\section*{Do the Pugh, Poisson and Cauchy-pressure indicators agree for TiN, TiC and MgO?}

\textbf{Question.} I am sorting three rock-salt crystals with three indicators. ``Ductile'' means

\begin{itemize}
\item Pugh: $G/B<k_P=0.57$, with shear modulus $G$ and bulk modulus $B$;
\item Poisson: $\nu>\nu_P$, where $\nu_P$ is the Poisson ratio at $G/B=k_P$;
\item Cauchy: $P=C_{12}-C_{44}>0$.
\end{itemize}

Otherwise the label is ``brittle''. $G$ is the Hill average for a polycrystal with randomly oriented grains. The compiled constants, in GPa, are:

\begin{tabular}{lcccl}
 & $C_{11}$ & $C_{12}$ & $C_{44}$ & listed by\\
TiN & 625 & 165 & 163 & X. Wang et al. 2016\\
TiC & 500 & 113 & 175 & Jochym 1999\\
MgO & 306 & 95 & 157 & R{\aa}sander 2015
\end{tabular}

Are the indicators equivalent? For TiN I get $P>0$, yet $G/B$ lies above Pugh's line. Did I slip?

\textbf{Answer.} No. Pugh and Poisson are equivalent, but the Cauchy line lies elsewhere.

\textbf{1. Isotropic solid.} A uniaxial stress $\sigma$ splits into a hydrostatic and a deviatoric part, which give the strains
\begin{equation}
\varepsilon_\parallel=\frac{\sigma}{9B}+\frac{\sigma}{3G},\qquad
\varepsilon_\perp=\frac{\sigma}{9B}-\frac{\sigma}{6G}.
\end{equation}
With $k=G/B$,
\begin{equation}
\nu=-\frac{\varepsilon_\perp}{\varepsilon_\parallel}=\frac{3-2k}{2(3+k)},\qquad
\frac{d\nu}{dk}=-\frac{9}{2(3+k)^2}<0.
\end{equation}
So $k<k_P$ means the same as $\nu>\nu_P=0.2605$. Since $C_{12}=B-2G/3$ and $C_{44}=G$,
\begin{equation}
P=B-\frac{5}{3}G,
\end{equation}
which vanishes at $k=3/5$, $\nu=1/4$. For $k_P<k<3/5$, Cauchy says ductile and Pugh says brittle.

\textbf{2. Cubic crystal.} Let $C'=(C_{11}-C_{12})/2$ and $A=C_{44}/C'$ (the Zener ratio), with $C',C_{44}>0$. Of the five independent deviatoric strains, two have shear modulus $C'$ and three have $C_{44}$. Orientation averaging of stiffness (Voigt) or compliance (Reuss) preserves the trace, so
\begin{equation}
G_V=\frac{2C'+3C_{44}}{5},\qquad
\frac{1}{G_R}=\frac{1}{5}\left(\frac{2}{C'}+\frac{3}{C_{44}}\right).
\end{equation}
Both averages leave $B=(C_{11}+2C_{12})/3$ unchanged. Substitution gives $P=B-5G_V/3$ for any $A$. The Zener ratio enters through Hill's $G=(G_V+G_R)/2$:
\begin{equation}
\frac{G}{B}=\frac{3}{5}\left(1-\frac{P}{B}\right)(1-\delta),\qquad
\delta=\frac{3(A+1/A-2)}{6(A+1/A)+13}.
\end{equation}
At $P=0$ this equals $k_P$ for $A=0.513$ and $A=1.95$. Between these values a crystal with $P=0$ lies on Pugh's brittle side; outside them, on the ductile side.

\textbf{3. Numbers.} For TiN,
\begin{equation}
B=\frac{625+2\times 165}{3}\ \mathrm{GPa}=318\ \mathrm{GPa},
\end{equation}
\begin{equation}
P=(165-163)\ \mathrm{GPa}=2\ \mathrm{GPa}.
\end{equation}
With $C'=230$ GPa, $G_V=189.8$ GPa and $G_R=184.5$ GPa. The same steps for all three give:

\begin{tabular}{lcccccc}
 & $A$ & $P$ (GPa) & $B$ (GPa) & $G$ (GPa) & $G/B$ & $\nu$\\
TiN & 0.709 & $2$ & 318 & 187 & 0.588 & 0.254\\
TiC & 0.904 & $-62$ & 242 & 182 & 0.753 & 0.199\\
MgO & 1.49 & $-62$ & 165 & 134 & 0.810 & 0.181
\end{tabular}

\textbf{Result.} TiC and MgO are brittle by all three indicators. TiN is brittle by Pugh and Poisson but ductile by Cauchy, because its $G/B$ is above $k_P$ while its $G_V/B=0.596$ is below $3/5$, which makes $P=B-5G_V/3$ positive. Using $G_R$ or $G_V$ instead of Hill's $G$ leaves this split unchanged. The Cauchy label is delicate, though: lowering $C_{12}$ by more than 2 GPa at fixed $C_{44}$ makes $P$ negative.

The plot below shows Hill's $G/B$ at $P=0$ as a function of the Zener ratio, together with Pugh's line at $k_P=0.57$; each indicator says ductile below its own line. The two lines cross at $A=0.513$ and $A=1.95$, and TiN lies between them, just under the Cauchy line but above Pugh's.

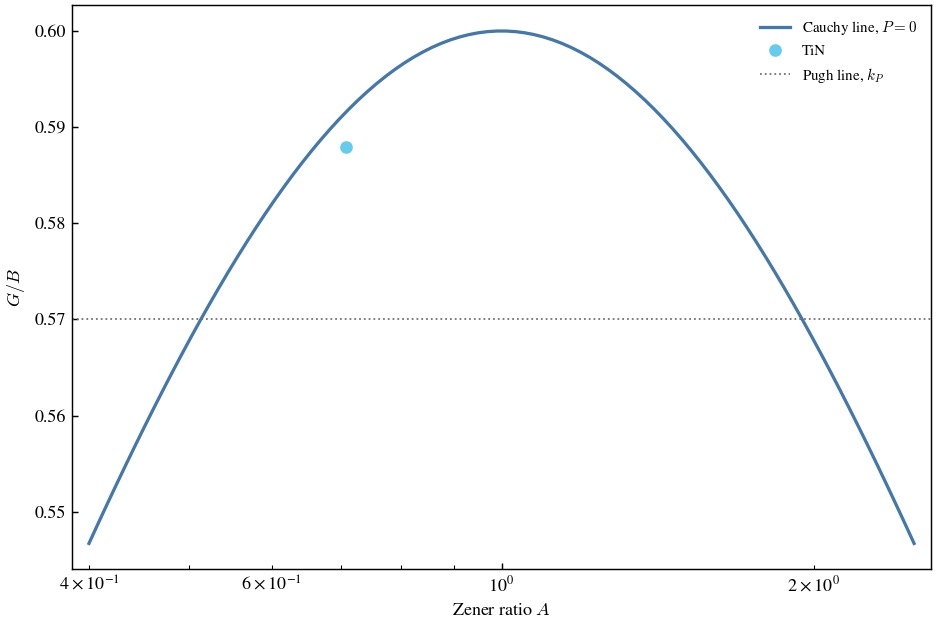

